# Local-moment sum rule: zero-point and thermal parts

## 1. Premises and conventions

- Units: $\hbar=k_B=1$. Spin operators are dimensionless, so $\chi$ is an inverse energy and carries no factor $g\mu_B$.
- One orbital per site on a periodic lattice of $N$ sites, with Hubbard Hamiltonian
$$H=-t\sum_{\langle ij\rangle\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad t>0,\ U\ge 0 .$$
- The state is translation invariant. Write $n=\langle n_{i\uparrow}+n_{i\downarrow}\rangle$ and $d=\langle n_{i\uparrow}n_{i\downarrow}\rangle$.
- Fourier components: $S^z_q=N^{-1/2}\sum_i e^{-iqR_i}S^z_i$, hence $(S^z_q)^\dagger=S^z_{-q}$.
- Susceptibility:
$$\chi_{zz}(q,\omega)=i\int_0^\infty d\tau\,e^{i(\omega+i0^+)\tau}\langle[S^z_q(\tau),S^z_{-q}(0)]\rangle .$$
- Bose function: $b(\omega)=1/(e^{\omega/T}-1)$.
- No static part: the weight of $S^z$ correlations at $\omega=0$, averaged over $q$, vanishes for $N\to\infty$. This excludes static magnetic order.

**Claim.**
$$\boxed{\;\langle \mathbf S_i^2\rangle=\frac3N\sum_q\int_0^\infty\frac{d\omega}{\pi}\,[1+2b(\omega)]\,\mathrm{Im}\,\chi_{zz}(q,\omega)=\frac34\,(n-2d)\;}$$

The term with 1 is the zero-point part $M_0$. The term with $2b$ is the thermal part $M_T$.

## 2. The local side

The site has four states. On the empty and the doubly occupied state all spin components give zero. On the two singly occupied states $\mathbf S_i^2=3/4$ and $(S^z_i)^2=1/4$. Hence, as an operator identity,
$$\mathbf S_i^2=3\,(S_i^z)^2 .$$

With $S^z_i=\tfrac12(n_{i\uparrow}-n_{i\downarrow})$ and $n_{i\sigma}^2=n_{i\sigma}$,
$$(S^z_i)^2=\tfrac14\left(n_{i\uparrow}+n_{i\downarrow}-2n_{i\uparrow}n_{i\downarrow}\right)
\;\Rightarrow\;\langle\mathbf S_i^2\rangle=\tfrac34(n-2d).$$

The factor 3 thus comes from the single orbital and needs no assumption of isotropy.

## 3. The spectral side

**Step 1: from site to wavevector.** Since $\sum_q e^{iq(R_j-R_i)}=N\delta_{ij}$, one has $\sum_q S^z_qS^z_{-q}=\sum_i(S^z_i)^2$. Translation invariance gives
$$\langle(S_i^z)^2\rangle=\frac1N\sum_q\langle S^z_qS^z_{-q}\rangle .$$

**Step 2: structure factor.** Let $|m\rangle$ be eigenstates of $H$ with energies $E_m$ and Boltzmann weights $p_m$ at fixed particle number. Define
$$S(q,\omega)=\sum_{ml}p_m\,|\langle l|S^z_{-q}|m\rangle|^2\,\delta(\omega-E_l+E_m).$$
Integration over all $\omega$ and completeness of the states $|l\rangle$ give
$$\int_{-\infty}^{\infty}d\omega\,S(q,\omega)=\langle S^z_qS^z_{-q}\rangle .$$

**Step 3: commutator.** Insert the eigenstates in $\chi_{zz}$. The first ordering in the commutator has time factor $e^{-i(E_l-E_m)\tau}$, the second $e^{+i(E_l-E_m)\tau}$. With
$$\mathrm{Im}\left[i\int_0^\infty d\tau\,e^{i(\omega-\Delta+i0^+)\tau}\right]=\pi\delta(\omega-\Delta)$$
this becomes
$$\mathrm{Im}\,\chi_{zz}(q,\omega)=\pi\,[S(q,\omega)-S(-q,-\omega)].$$

**Step 4: detailed balance.** In $S(-q,-\omega)$ exchange the labels $m$ and $l$. The matrix element becomes $|\langle m|S^z_q|l\rangle|^2=|\langle l|S^z_{-q}|m\rangle|^2$, and the weight becomes $p_l=p_m e^{-\omega/T}$. Therefore
$$S(-q,-\omega)=e^{-\omega/T}S(q,\omega),\qquad \mathrm{Im}\,\chi_{zz}(q,\omega)=\pi\,(1-e^{-\omega/T})\,S(q,\omega).$$

The second relation determines $S$ from $\mathrm{Im}\,\chi_{zz}$ for $\omega\neq0$. At $\omega=0$ its prefactor vanishes, so a term $\delta(\omega)$ in $S$ would be lost. This is where the premise of no static part enters.

**Step 5: fold the negative frequencies.** Relabel $q\to-q$ in the negative-frequency half of the sum:
$$\frac1N\sum_q\int_{-\infty}^{\infty}d\omega\,S(q,\omega)
=\frac1N\sum_q\int_0^\infty d\omega\,(1+e^{-\omega/T})\,S(q,\omega).$$
Replace $S$ by $\mathrm{Im}\,\chi_{zz}$ and use
$$\frac{1+e^{-\omega/T}}{1-e^{-\omega/T}}=\coth\frac{\omega}{2T}=1+2b(\omega).$$
Multiplication by 3 and the identity of section 2 prove the claim. $\square$

## 4. Lorentzian spectrum

Take as a model, for one $q$, $\chi_{zz}(q,\omega)=\chi_q\Gamma_q/(\Gamma_q-i\omega)$ with $\chi_q,\Gamma_q>0$. Then $\chi_{zz}(q,0)=\chi_q$ and
$$\mathrm{Im}\,\chi_{zz}(q,\omega)=\chi_q\,\frac{\omega\Gamma_q}{\omega^2+\Gamma_q^2}.$$

**Zero-point part.** With an upper limit $\Lambda$ on the frequency,
$$M_0(q)=\frac{3}{\pi}\int_0^\Lambda d\omega\,\chi_q\frac{\omega\Gamma_q}{\omega^2+\Gamma_q^2}
=\frac{3\chi_q\Gamma_q}{2\pi}\ln\!\left(1+\frac{\Lambda^2}{\Gamma_q^2}\right).$$
This diverges logarithmically for $\Lambda\to\infty$. The local side is at most $3/4$, and $\mathrm{Im}\,\chi_{zz}\ge0$ for $\omega>0$. A Lorentzian reaching to infinite frequency therefore contradicts the sum rule, and a cutoff is required.

**Thermal part.** Here $b(\omega)$ makes the integral converge without a cutoff. Set $\omega=\Gamma_qx$ and $r=\Gamma_q/T$:
$$M_T(q)=\frac6\pi\int_0^\infty d\omega\,b(\omega)\,\mathrm{Im}\,\chi_{zz}
=3T\chi_q\;\frac2\pi\int_0^\infty\frac{dx}{1+x^2}\,\frac{rx}{e^{rx}-1}.$$
The last factor lies between 0 and 1 and tends to 1 for $r\to0$ at each fixed $x$. By dominated convergence the integral tends to $\pi/2$, so
$$M_T(q)\to3T\chi_q\qquad(T\gg\Gamma_q).$$

**Same cutoff in both parts.** Cutting the thermal integral at $\Lambda$ removes less than
$$\frac{6\chi_q\Gamma_q}{\pi\Lambda}\int_\Lambda^\infty d\omega\,b(\omega)
=3T\chi_q\,\frac{2\Gamma_q}{\pi\Lambda}\left[-\ln(1-e^{-\Lambda/T})\right].$$
Relative to $3T\chi_q$ this vanishes for $\Gamma_q\ll T\ll\Lambda$, so the limit stands.

## 5. Half filling at $U=0$: zero-point and thermal parts

Take the chain with $\varepsilon_k=-2t\cos k$ and $n=1$. Particle-hole symmetry fixes the chemical potential at zero, so $f_k=1/(e^{\varepsilon_k/T}+1)$ has the average $1/2$ over $k$. The two spin directions are independent, hence $d=1/4$ and $\langle\mathbf S_i^2\rangle=3/8$ at every $T$.

For the spectral side, $S^z_{-q}$ moves one electron from $k$ to $k'=k+q$ with amplitude $\pm\tfrac12N^{-1/2}$. Summing over two spin directions and applying step 4,
$$\frac1N\sum_q\mathrm{Im}\,\chi_{zz}(q,\omega)=\frac{\pi}{2N^2}\sum_{kk'}(f_k-f_{k'})\,\delta(\omega-\varepsilon_{k'}+\varepsilon_k).$$
Pairs with $\varepsilon_k=\varepsilon_{k'}$ number of order $N$ among $N^2$, so the static part vanishes for $N\to\infty$.

The zero-point part integrates this over $\omega>0$, where $f_k>f_{k'}$:
$$M_0=\frac34\int_0^\pi\!\frac{dk}{\pi}\int_0^\pi\!\frac{dk'}{\pi}\,|f_k-f_{k'}|
=\frac{3}{2\pi}\int_0^\pi dk\,f_k\left(1-\frac{2k}{\pi}\right).$$
In the second form, $f_k$ decreases with $k$ on $(0,\pi)$. It therefore enters with plus sign for the fraction $1-k/\pi$ of partners $k'>k$, and with minus sign for the fraction $k/\pi$ with $k'<k$.

The complete weight follows from
$$(f_k-f_{k'})\coth\frac{\varepsilon_{k'}-\varepsilon_k}{2T}=f_k(1-f_{k'})+f_{k'}(1-f_k),$$
whose average over $k$ and $k'$ is $1/2$. Hence $M_0+M_T=\tfrac34\cdot\tfrac12=\tfrac38$, in agreement with the local side.

## 6. Half filling at $T=0$: from $U=0$ to large $U$

For $U>0$ and an even ring, Lieb's theorem gives a unique singlet ground state $|0\rangle$ at half filling. A vector component has zero expectation value in a singlet, so $\langle0|S^z_{-q}|0\rangle=0$ and no static part arises. Taking $T\to0$ before $N\to\infty$ gives $b(\omega)=0$ at every excitation energy. The whole moment is then zero-point:
$$M_0=\tfrac34(1-2d),\qquad M_T=0 .$$

The Lieb–Wu energy per site for $N\to\infty$ is
$$e(U)=-4t\int_0^\infty\frac{dx}{x}\,\frac{J_0(x)J_1(x)}{1+e^{xU/2t}} .$$
By the Hellmann–Feynman theorem $d=\partial e/\partial U$. With $u=U/t$,
$$d(u)=\frac12\int_0^\infty dx\,\frac{J_0(x)J_1(x)}{\cosh^2(xu/4)} .$$

- **Monotonicity.** The ground-state energy is a minimum over states of functions linear in $U$, hence concave. So $d$ does not increase with $U$, and the moment does not decrease.
- **$u\to0$.** Use $J_0J_1=-\tfrac12\,dJ_0^2/dx$ and integrate by parts. The boundary term gives $d=1/4$. The remaining integral, written in $z=xu/4$, contains $J_0^2(4z/u)\to0$ and vanishes. The moment tends to $3/8$, matching section 5.
- **$u\to\infty$.** Substitute $x=4z/u$. Since $|J_0(y)J_1(y)|\le y/2$ and $J_0(y)J_1(y)\to y/2$ for small $y$, dominated convergence gives
$$d\to\frac{4}{u^2}\int_0^\infty\frac{z\,dz}{\cosh^2z}=\frac{4\ln2}{u^2}.$$
The moment tends to $3/4$, the value of a spin one-half on each site.

## 7. Numerical illustration: half-filled Hubbard chain

At $T=0$ the formula for $d(u)$ gives:

| $U/t$ | $d$ | $\langle\mathbf S_i^2\rangle=M_0$ |
|---|---|---|
| 0 | 1/4 | 3/8 |
| 2 | 0.175 | 0.487 |
| 4 | 0.100 | 0.600 |
| 8 | 0.0366 | 0.695 |
| 16 | 0.0104 | 0.734 |
| $\to\infty$ | 0 | 3/4 |

At $U=0$ and $T/t=$ 1, the integral of section 5 gives $M_0=$ 0.245, and the thermal part is $M_T=3/8-M_0=$ 0.130. Heating the uncorrelated band thus converts zero-point weight into thermal weight at fixed total moment, whereas raising $U$ at $T=0$ increases the total by suppressing double occupancy.

The zero-point part $M_0$ is compared with the thermal part $M_T$ as a function of $T/t$, for the half-filled chain at fixed $U=0$. At low temperature $M_0$ carries nearly the whole moment; it falls on heating while $M_T$ rises, and the curves cross at a temperature of order $t$. Their sum stays at $3/8$ throughout.

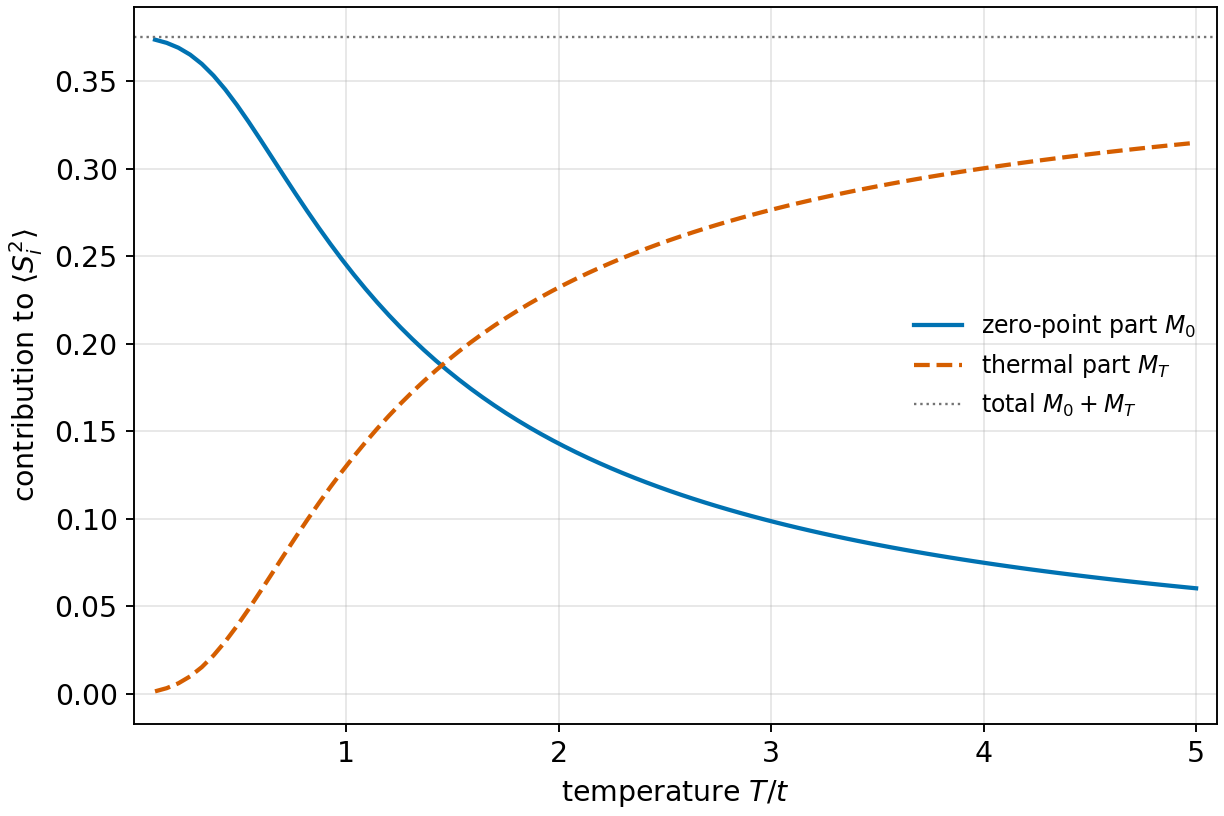

